# Field drift and the fraction of released hydrogen that reaches the cathode

**Student:** The fraction of hydrogen released at the anode that arrives at the cathode is supposed to be $1/\cosh(d/\sqrt{D\tau})$. You apply this to protons in 20 nm of silicon dioxide. But a proton is charged, and the formula contains no voltage. Where did the field go?

**Lecturer:** It was set to zero at one step of the derivation. Let the oxide fill $0<x<d$, with the anode at $x=0$ and the cathode at $x=d$. Mobile protons have a density $n(x)$ and a constant diffusion coefficient $D$. They are captured at a rate $n/\tau$ per unit volume by traps that neither saturate nor release them. The anode emits protons at a constant rate $J_0$ per unit area and reflects those that return, so the net flux there is $J_0$. The cathode absorbs every proton that reaches it. With the flux $J$ counted positive toward the cathode, the steady state obeys

$$\frac{dJ}{dx}=-\frac{n}{\tau},\qquad J(0)=J_0,\qquad n(d)=0. \tag{1}$$

The arrival fraction is defined as $F=J(d)/J_0$.

**Student:** Those three conditions hold with or without a field.

**Lecturer:** The field belongs in the relation between $J$ and $n$. If we take pure diffusion, $J=-D\,dn/dx$, then $d^2n/dx^2=n/\lambda^2$, where $\lambda=\sqrt{D\tau}$ is the diffusion length. The solution that vanishes at the cathode is proportional to $\sinh[(d-x)/\lambda]$, and its flux is proportional to $\cosh[(d-x)/\lambda]$. The ratio of the fluxes at the two ends is

$$F_0=\frac{1}{\cosh a},\qquad a=\frac{d}{\lambda}. \tag{2}$$

The assumption you are questioning is the omission of a drift term $vn$ from the flux, $v$ being the drift velocity.

## Restoring the drift

**Student:** Putting it back brings in a mobility, so we gain another unknown parameter.

**Lecturer:** For dilute protons that respond linearly to the field at temperature $T$, the Einstein relation fixes the mobility as $qD/k_BT$, with $q$ the elementary charge. Let $V\ge0$ be the electrostatic potential of the oxide at the anode minus that at the cathode. Take the field $E=V/d$ as uniform, and take $D$ and $\tau$ as independent of it. Then

$$J=-D\frac{dn}{dx}+vn,\qquad v=\frac{qD}{k_BT}\frac{V}{d}.$$

Introduce $\xi=x/d$, $u=nD/(J_0d)$, $j=J/J_0$ and

$$p=\frac{vd}{2D}=\frac{qV}{2k_BT}. \tag{3}$$

Both $D$ and $d$ have cancelled from $p$. With primes for derivatives with respect to $\xi$, the problem becomes

$$j=-u'+2pu,\qquad j'=-a^2u,\qquad j(0)=1,\qquad u(1)=0. \tag{4}$$

Eliminating $j$ gives $u''-2pu'-a^2u=0$. Its exponents are $p\pm s$, with $s=\sqrt{p^2+a^2}$. The combination that vanishes at the cathode, and its flux, are

$$u=Ae^{p\xi}\sinh[s(1-\xi)],$$

$$j=Ae^{p\xi}\big\{s\cosh[s(1-\xi)]+p\sinh[s(1-\xi)]\big\}.$$

The anode condition fixes $A=1/(s\cosh s+p\sinh s)$, and $F=j(1)=Ase^p$. Therefore

$$F=\frac{e^{p}}{\cosh s+(p/s)\sinh s}. \tag{5}$$

At $p=0$ this reduces to (2).

**Student:** Why does $p$ appear in the anode condition? Without a field that condition fixed the slope, $u'(0)=-1$. I would have kept it and changed the differential equation alone.

**Lecturer:** Keeping it gives $A=1/(s\cosh s-p\sinh s)$, which reverses the sign of the second term in the denominator of (5). Test that by switching off capture, so that $a=0$ and $s=p$. Your version gives $F=e^{2p}$, and more protons arrive than were released. Equation (5) gives $F=1$, as conservation requires. A reflecting wall is a condition on the total flux, so the neglect of drift entered twice: in the differential equation and in the anode condition.

## The first correction

**Student:** Then how does (5) depart from (2) in a weak field?

**Lecturer:** Expand in $p$ at fixed $a$, and abbreviate

$$t=\frac{\tanh a}{a}.$$

Since $s=a+p^2/(2a)+O(p^4)$, we have $\cosh s=\cosh a\,[1+p^2t/2+O(p^4)]$ and $(p/s)\sinh s=pt\cosh a+O(p^3)$. Hence

$$\frac{F}{F_0}=\frac{1+p+p^2/2+O(p^3)}{1+pt+p^2t/2+O(p^3)},$$

and carrying out the division gives

$$\frac{F}{F_0}=1+(1-t)\,p+\tfrac12(1-t)(1-2t)\,p^2+O(p^3). \tag{6}$$

The first relative correction is thus

$$\delta_1=(1-t)\,p=\frac{qV}{2k_BT}\left[1-\frac{\tanh(d/\lambda)}{d/\lambda}\right]. \tag{7}$$

As $a$ grows from zero to infinity, $t$ falls from 1 to 0, so $\delta_1$ lies between $0$ and $p$. The quadratic term of (6) is $(1-2t)p/2$ times the linear one, and that ratio is smaller than $p/2$ in magnitude.

**Student:** How large is it in our film?

**Lecturer:** Take $d$ = 20 nm and $T$ = 400 K, so that $k_BT/q$ = 34.5 mV. For the model oxide assume $D$ = 1 × 10⁻¹² cm²/s and $\tau$ = 0.25 s. The numbers that follow from these two assumed values belong to the model and are not properties of silicon dioxide. They give $\lambda$ = 5 nm, $a$ = 4, $t$ = 0.250 and $F_0$ = 0.0366.

Now put 5 mV across the film, a field of 2.50 kV/cm. Then $p$ = 0.0725, and the first correction is $\delta_1$ = 5.44 %. The quadratic term adds 0.099 %. The full expression (5) gives $F$ = 0.0386, which is 5.54 % above $F_0$.

## Which quantity has to be small

**Student:** I distrust a criterion built on the whole voltage. A proton survives for a time $\tau$, during which it drifts $v\tau$ and diffuses about $\lambda$. Shouldn't the small quantity be $v\tau/\lambda$?

**Lecturer:** That ratio equals $2p/a=qE\lambda/k_BT$, the energy gained over one diffusion length in units of $k_BT$. A proton that arrives has crossed $d/\lambda$ such lengths. In terms of your ratio, (7) reads

$$\delta_1=\frac{v\tau}{2\lambda}\left(\frac{d}{\lambda}-\tanh\frac{d}{\lambda}\right),$$

so at a fixed field the first-order term grows without bound as the film thickens. Keep the thickness, the temperature, $D$ and the 5 mV, and try several assumed capture times:

| $\tau$ (s) | $a$ | $F_0$ | $v\tau/\lambda$ | $\delta_1$ (%) | $F/F_0-1$ from (5) (%) |
|---|---|---|---|---|---|
| 0.04 | 10 | 9.08 × 10⁻⁵ | 0.0145 | 6.53 | 6.72 |
| 0.25 | 4 | 0.0366 | 0.0363 | 5.44 | 5.54 |
| 4 | 1 | 0.648 | 0.145 | 1.73 | 1.70 |
| 100 | 0.200 | 0.980 | 0.725 | 0.0952 | 0.0919 |

Down the table your ratio increases while the correction decreases. Your ratio alone therefore does not measure the error of (2).

**Student:** In the last row the correction has almost disappeared. Can I forget the field when capture is weak?

**Lecturer:** That depends on which fraction you want. For small $a$, $1-t=a^2/3+O(a^4)$ and $F_0=1-a^2/2+O(a^4)$. Nearly every proton arrives without help, which leaves little for the field to add. The charge left in the oxide, however, is set by the captured fraction $1-F$. To lowest order in $a^2$ and first order in $p$,

$$1-F\simeq\frac{a^2}{2}\left(1-\frac{2p}{3}\right). \tag{8}$$

Its relative correction, $-2p/3$, stays finite as $a\to0$. At 5 mV, (8) lowers the captured fraction by 4.84 %. For the last row of the table, (5) lowers it by 4.58 %.

## A bound without the assumed parameters

**Student:** You assumed $D$ and $\tau$, and you cut off a series. Is there a statement that depends on neither choice?

**Lecturer:** There is a two-sided bound. For $p\ge0$ we have $s\ge a$, so the denominator of (5) is at least $\cosh a$, and $F\le e^pF_0$.

For the other side, integrate (4) from the cathode inward:

$$u(\xi)=\int_\xi^1e^{-2p(\eta-\xi)}j(\eta)\,d\eta,\qquad j(\xi)=F+a^2\int_\xi^1u(\eta)\,d\eta.$$

Insert the first equation into the second and iterate, starting from $j=F$. At $\xi=0$, where $j=1$, this yields $1/F$ as a power series in $a^2$. Each coefficient after the constant term is an integral of a product of factors $e^{-2p(\eta-\xi)}$ with $\eta\ge\xi$, so it is positive and decreases as $p$ grows. At $p=0$ the series is that of $\cosh a$, so it converges for every $p\ge0$. It follows that $F$ increases with $p$, and

$$1\le\frac{F}{F_0}\le\exp\!\left(\frac{qV}{2k_BT}\right). \tag{9}$$

As $a\to\infty$ at fixed $p$, both $s-a$ and $p/s$ tend to zero and the ratio tends to $e^p$. The upper bound therefore cannot be lowered without knowing $a$. At 5 mV and 400 K it limits the correction to 7.52 %, whatever $D$ and $\tau$ are.

**Student:** Suppose I accept a correction of 10 %. How much voltage may I apply?

**Lecturer:** Call that tolerance $\Delta$. By (9), $V\le(2k_BT/q)\ln(1+\Delta)$ is sufficient, which is 6.57 mV. For the model with $a$ = 4, setting $\delta_1=\Delta$ gives 9.19 mV. Solving (5) for $F/F_0=1+\Delta$ gives 8.90 mV, a field of 4.45 kV/cm.

## Larger voltages and the protons' own field

**Student:** Those are millivolts. What does the model give if I stress the film with 1 V?

**Lecturer:** Then $p$ = 14.5, and an expansion in $p$ has no small parameter. Equation (5) still holds under our premises, including the field-independent mobility and capture time. For $a$ = 4 it compares with the linear form as follows:

| $V$ (mV) | $p$ | $1+\delta_1$ | $F/F_0$ from (5) | $F$ from (5) |
|---|---|---|---|---|
| 1 | 0.0145 | 1.011 | 1.011 | 0.0370 |
| 5 | 0.0725 | 1.054 | 1.055 | 0.0386 |
| 20 | 0.290 | 1.218 | 1.233 | 0.0452 |
| 100 | 1.45 | 2.09 | 2.47 | 0.0903 |
| 1000 | 14.5 | 11.9 | 16.2 | 0.593 |

For the strong-field limit, let $p\to\infty$ with $a^2/(2p)=d/(v\tau)$ held fixed. Then $p/s\to1$, so the denominator of (5) approaches $e^s$, while $s-p=a^2/(s+p)\to d/(v\tau)$. Thus

$$F\to\exp\!\left(-\frac{d}{v\tau}\right), \tag{10}$$

which is the probability of escaping capture during the drift time $d/v$. For the last row, (10) gives 0.576, against 0.593 from (5) and 0.0366 from the field-free formula.

The arrival fraction (5) climbs from the field-free plateau $F_0$ and merges with the drift limit (10) when plotted against $V$, here for $a$ = 4 and $T$ = 400 K. The linear form $F_0(1+\delta_1)$ follows it closely past the marked 8.90 mV, where the correction reaches 10 %, but fails at large voltages and eventually exceeds unity. The drift limit, in contrast, comes close to (5) only as $V$ approaches a volt.

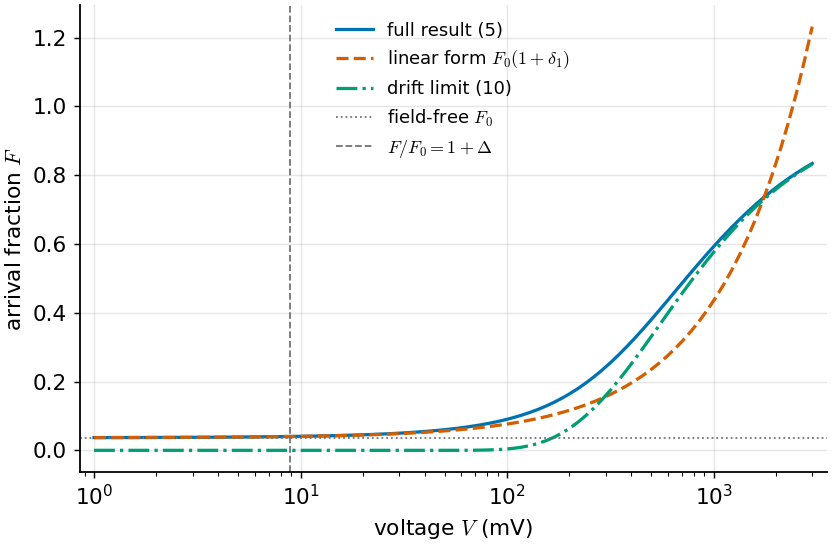

**Student:** The captured protons carry charge too. They could produce a field even with no voltage across the film.

**Lecturer:** The premise of a uniform field restricts that charge. Treat the electrodes as equipotential planes at fixed potentials, and let the oxide have permittivity $\varepsilon$. A sheet of $N$ protons per unit area at $x_0$ adds a potential that vanishes at both electrodes and is linear on either side of the sheet. By Gauss's law its slope changes by $qN/\varepsilon$ in magnitude at the sheet, so its peak is

$$\frac{qN}{\varepsilon}\,\frac{x_0(d-x_0)}{d}\le\frac{qNd}{4\varepsilon}.$$

By superposition the same bound holds for any distribution of positive charge with $N$ protons per unit area in total, mobile and captured together. With an assumed relative permittivity of 4, the added potential stays below 10 % of the applied 5 mV as long as $N$ is below 2.2 × 10⁹ cm⁻². If captured protons keep their charge, their number per unit area grows at the rate $J_0(1-F)$, so this condition limits the duration of the release.

**Student:** So under what conditions may I use $1/\cosh(d/\sqrt{D\tau})$ for protons?

**Lecturer:** You need a steady state, a reflecting anode, an absorbing cathode, first-order irreversible capture, constant $D$ and $\tau$, and dilute protons obeying the Einstein relation in a uniform field. Under those premises, with the field directed toward the cathode, the formula is a lower bound on the arrival fraction. Its first relative correction is (7), and $qV\ll2k_BT$ is sufficient to make the whole correction small for any $D$ and $\tau$.